\section*{Stability criterion for step bunching during removal}

\textbf{Problem.} A vicinal (100) GaAs surface dissolves in peroxide by the recession of its atomic steps. Each step moves at $a$ times the width of the terrace ahead of it plus $b$ times the width of the terrace behind it. Find the condition under which unequal terraces even out, and the condition under which the steps bunch. Then express the condition through the way in which a terrace shares its reactant between its two edges.

\subsection*{1. Premises and conventions}

The steps are straight and parallel, and all have height $h$. Their positions are $x_n(t)$ with $x_n<x_{n+1}$, and the surface rises in the direction of $+x$. Removal makes a step recede into its upper terrace, so every step moves toward $+x$. The terrace
\begin{equation}
w_n=x_{n+1}-x_n
\label{width}
\end{equation}
is the upper terrace of step $n$ and lies ahead of it. The lower terrace $w_{n-1}$ lies behind it. The velocity law is therefore
\begin{equation}
\frac{dx_n}{dt}=a\,w_n+b\,w_{n-1},
\label{law}
\end{equation}
with real constants $a$ and $b$ of dimension 1/time. It is applied as long as all widths are positive.

The train is periodic after $N\ge 2$ steps, $x_{n+N}=x_n+NL$, where $L$ is the mean terrace width. A mode has phase $q$ per step, and periodicity restricts it to $q_m=2\pi m/N$ with $m=0,1,\dots,N-1$. Time dependence is written $e^{st}$, so $\mathrm{Re}\,s>0$ means growth.

\subsection*{2. Uniform recession}

If all widths equal $L$, equation (\ref{law}) gives every step the same velocity
\begin{equation}
V=(a+b)L .
\label{V}
\end{equation}
The widths then stay equal, so the uniform train is a solution. Steps pass a fixed point at the rate $V/L$, and each passage lowers the surface there by $h$. The removal rate, measured along the terrace normal, is
\begin{equation}
R=\frac{hV}{L}=h(a+b).
\label{R}
\end{equation}

\subsection*{3. Growth rate of a perturbation}

Write $x_n=nL+Vt+u_n$. The two widths next to step $n$ are
\begin{equation}
w_n=L+u_{n+1}-u_n,\qquad w_{n-1}=L+u_n-u_{n-1}.
\end{equation}
Insert them in (\ref{law}) and subtract (\ref{V}):
\begin{equation}
\frac{du_n}{dt}=a\,(u_{n+1}-u_n)+b\,(u_n-u_{n-1}).
\label{u}
\end{equation}
No term has been dropped, because the law is linear in the widths. The coefficients do not depend on $n$, so the trial form $u_n=U e^{iqn+st}$ solves the equation. Dividing by $u_n$ gives
\begin{equation}
s(q)=a\,(e^{iq}-1)+b\,(1-e^{-iq}).
\end{equation}
With $e^{\pm iq}=\cos q\pm i\sin q$, the real and imaginary parts are
\begin{equation}
\mathrm{Re}\,s=-(a-b)(1-\cos q),\qquad \omega\equiv\mathrm{Im}\,s=(a+b)\sin q .
\label{s}
\end{equation}
The imaginary part turns the phase of the mode and leaves its modulus unchanged. The real part decides stability.

The deviation of a terrace width, $\delta_n=w_n-L=u_{n+1}-u_n$, has the mode amplitude $(e^{iq}-1)U$. It therefore grows or decays at the same $s(q)$. For $q=0$ this amplitude vanishes: that mode shifts the whole train and changes no width. For every other allowed $q$ the factor $1-\cos q$ is positive, and the sign of $\mathrm{Re}\,s$ is the sign of $b-a$.

\textbf{Sign check.} Let the widths alternate, with $w_n=L+\varepsilon$ and $w_{n\pm1}=L-\varepsilon$. Then
\begin{equation}
\frac{dw_n}{dt}=\frac{dx_{n+1}}{dt}-\frac{dx_n}{dt}
=\bigl[a(L-\varepsilon)+b(L+\varepsilon)\bigr]-\bigl[a(L+\varepsilon)+b(L-\varepsilon)\bigr]
=-2(a-b)\,\varepsilon .
\end{equation}
The wide terrace shrinks for $a>b$. The rate $-2(a-b)$ agrees with (\ref{s}) at $q=\pi$.

\subsection*{4. From single modes to any perturbation}

Expand the width deviations as $\delta_n=\sum_m C_m e^{iq_m n}$. Since the widths add up to $NL$, the deviations add up to zero and $C_0=0$. Each coefficient evolves as $C_m(t)=C_m(0)e^{s(q_m)t}$. By Parseval's theorem the sum of squares is
\begin{equation}
S(t)\equiv\sum_{n=1}^{N}\delta_n^2
=N\sum_{m=1}^{N-1}|C_m(0)|^2\,e^{-2(a-b)(1-\cos q_m)t}.
\label{S}
\end{equation}
For $m\neq0$ the smallest value of $1-\cos q_m$ is $\kappa=1-\cos(2\pi/N)$, and it is positive.

\textbf{Case $a>b$.} Every term of (\ref{S}) decays at least as fast as the slowest one, hence
\begin{equation}
S(t)\le S(0)\,e^{-2(a-b)\kappa t}.
\end{equation}
Let the initial perturbation satisfy $S(0)<L^2$. Suppose some width reached zero for the first time at $t_*$. Up to that time $|\delta_n|\le\sqrt{S(0)}<L$, so by continuity $w_n\ge L-\sqrt{S(0)}>0$ at $t_*$ as well, which is a contradiction. The steps therefore keep their order, the law stays applicable, and all widths tend to $L$.

\textbf{Case $a<b$.} Let $S(0)>0$. Now every term grows, and
\begin{equation}
S(t)\ge S(0)\,e^{2(b-a)\kappa t}
\end{equation}
as long as the law applies. Positive widths with the sum $NL$ obey $\sum w_n^2\le N^2L^2$, which bounds $S$ by $N^2L^2-NL^2$. Unlimited growth would break this bound, so some width reaches zero after a finite time: two steps meet. This is the onset of a bunch, and the law (\ref{law}) is applied up to that moment. For even $N$ the mode with the largest growth rate is $q=\pi$, the pairing of neighbouring steps, with $\mathrm{Re}\,s=2(b-a)$.

\textbf{Case $a=b$.} All exponents in (\ref{S}) vanish and $S$ is constant while the law applies. The perturbation neither decays nor grows.

\textbf{Check without modes.} Subtracting (\ref{law}) for neighbouring steps gives
\begin{equation}
\frac{d\delta_n}{dt}=a(\delta_{n+1}-\delta_n)+b(\delta_n-\delta_{n-1}).
\end{equation}
Multiply by $2\delta_n$ and sum over the period. Relabelling the index shows that $\sum\delta_n\delta_{n-1}=\sum\delta_n\delta_{n+1}$, so
\begin{equation}
\frac{dS}{dt}=-2(a-b)\sum_n\left(\delta_n^2-\delta_n\delta_{n+1}\right)
=-(a-b)\sum_n(\delta_{n+1}-\delta_n)^2 .
\label{lyap}
\end{equation}
The last sum is positive unless all deviations are equal, and deviations that are equal and add up to zero vanish. The sign of $a-b$ again decides.

\subsection*{5. Meaning of $a$ and $b$ in dissolution}

Take the following model of the peroxide reaction. Material leaves the crystal at step edges. Each terrace collects reactant uniformly and passes all of it to its two edges. The reactant collected per unit area and time removes a volume $R$ of crystal per unit area and time. A fraction $p$ goes to the step that has this terrace ahead of it, and the fraction $1-p$ goes to the step that has it behind.

When step $n$ recedes at $dx_n/dt$, the volume removed per unit length of edge and time is $h\,dx_n/dt$. Its supply comes from terrace $n$ with share $p$ and from terrace $n-1$ with share $1-p$:
\begin{equation}
h\frac{dx_n}{dt}=pR\,w_n+(1-p)R\,w_{n-1}.
\end{equation}
Comparison with (\ref{law}) yields
\begin{equation}
a=\frac{pR}{h},\qquad b=\frac{(1-p)R}{h},\qquad a-b=\frac{(2p-1)R}{h}.
\label{ab}
\end{equation}
The sum $a+b=R/h$ agrees with (\ref{R}). Spacing evens out for $p>1/2$, when a terrace gives the larger share to the step that is moving into it. The steps bunch for $p<1/2$.

At constant $R$ the removed thickness is $d=Rt$. A single mode of width deviations with initial amplitude $A_0$ is
\begin{equation}
\delta_n=A(d)\cos(qn+\omega t+\varphi),\qquad
A(d)=A_0\exp\left[-(2p-1)(1-\cos q)\frac{d}{h}\right],
\label{A}
\end{equation}
where $\varphi$ is the initial phase. The removal rate has cancelled from $A(d)$: at fixed $p$ and $h$, the amplitude depends on how much is removed and not on how fast.

\subsection*{6. Numerical illustration}

Consider a model vicinal (100) GaAs surface in peroxide. The step height $h=$ 0.3 nm, the removal rate $R=$ 0.5 nm/s and the share $p=$ 0.6 are assumed parameters, so the results belong to the model. The prescribed slope of the surface against the terraces is $h/L=$ 0.003, which gives
\begin{equation}
L=\frac{h}{h/L}=100\ \mathrm{nm}.
\end{equation}
From (\ref{ab}),
\begin{equation}
a=1\ \mathrm{s^{-1}},\qquad b=0.667\ \mathrm{s^{-1}} .
\end{equation}
Here $a>b$, so the spacing evens out.

The prescribed perturbation repeats after 8 steps, so $q=\pi/4$, and its width amplitude is $A_0=$ 10 nm. Equation (\ref{s}) gives the decay rate
\begin{equation}
-\mathrm{Re}\,s=(a-b)\left(1-\cos\frac{\pi}{4}\right)=0.0976\ \mathrm{s^{-1}} .
\end{equation}
The amplitude falls by the factor $e$ in 10.2 s, during which 5.12 nm of crystal is removed. After a total removal of 10 nm, which takes 20 s, equation (\ref{A}) leaves an amplitude of 1.42 nm.

Now exchange the two shares, so that $p=$ 0.4. The removal rate is unchanged, but $a$ and $b$ trade places and the same mode grows. After the same 10 nm of removal the amplitude is 70.5 nm. This is still smaller than $L$, so no terrace has closed.

The depth at which two steps first meet can be enclosed. Since $|\delta_n|\le A$, no terrace closes before $A=L$. By (\ref{A}) this requires
\begin{equation}
d_1=\frac{h\,\ln(L/A_0)}{(1-2p)(1-\cos q)}=11.8\ \mathrm{nm}.
\end{equation}
The phases of neighbouring terraces differ by $\pi/4$, so at each moment some terrace lies within $\pi/8$ of the minimum of the cosine. Its deviation is at most $-A\cos(\pi/8)$. A terrace must therefore have closed by the time $A\cos(\pi/8)=L$, at
\begin{equation}
d_2=\frac{h\,\ln\left[L/(A_0\cos(\pi/8))\right]}{(1-2p)(1-\cos q)}=12.2\ \mathrm{nm}.
\end{equation}
The first two steps meet between these two removal depths.

Decay at $p=$ 0.6 is compared with growth at $p=$ 0.4 in the figure, which shows the amplitude $A(d)$ from (\ref{A}) for $h=$ 0.3 nm, $q=\pi/4$ and $A_0=$ 10 nm. On the logarithmic scale the two curves are straight lines with opposite slopes. The rising one reaches the mean width $L$ at $d_1$, where the plot ends.

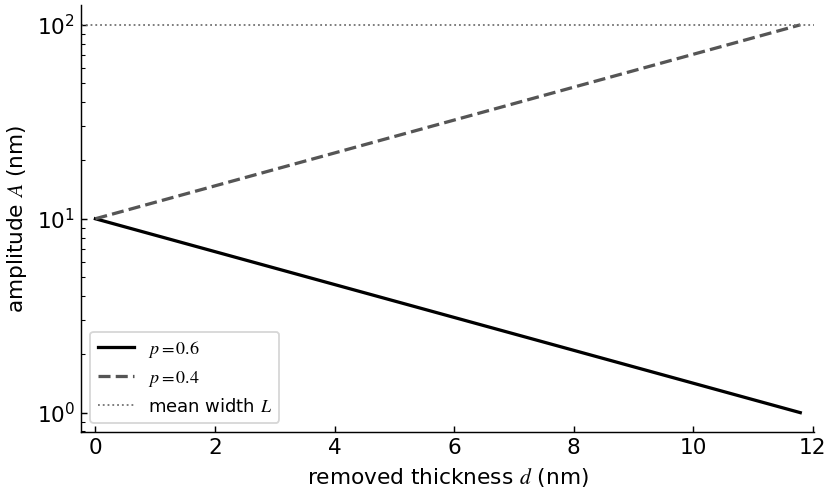

\textbf{Result.} For the velocity law (\ref{law}),
\begin{equation}
\mathrm{Re}\,s=-(a-b)(1-\cos q):\qquad
a>b\ \text{evens out the spacing},\qquad a<b\ \text{bunches the steps}.
\end{equation}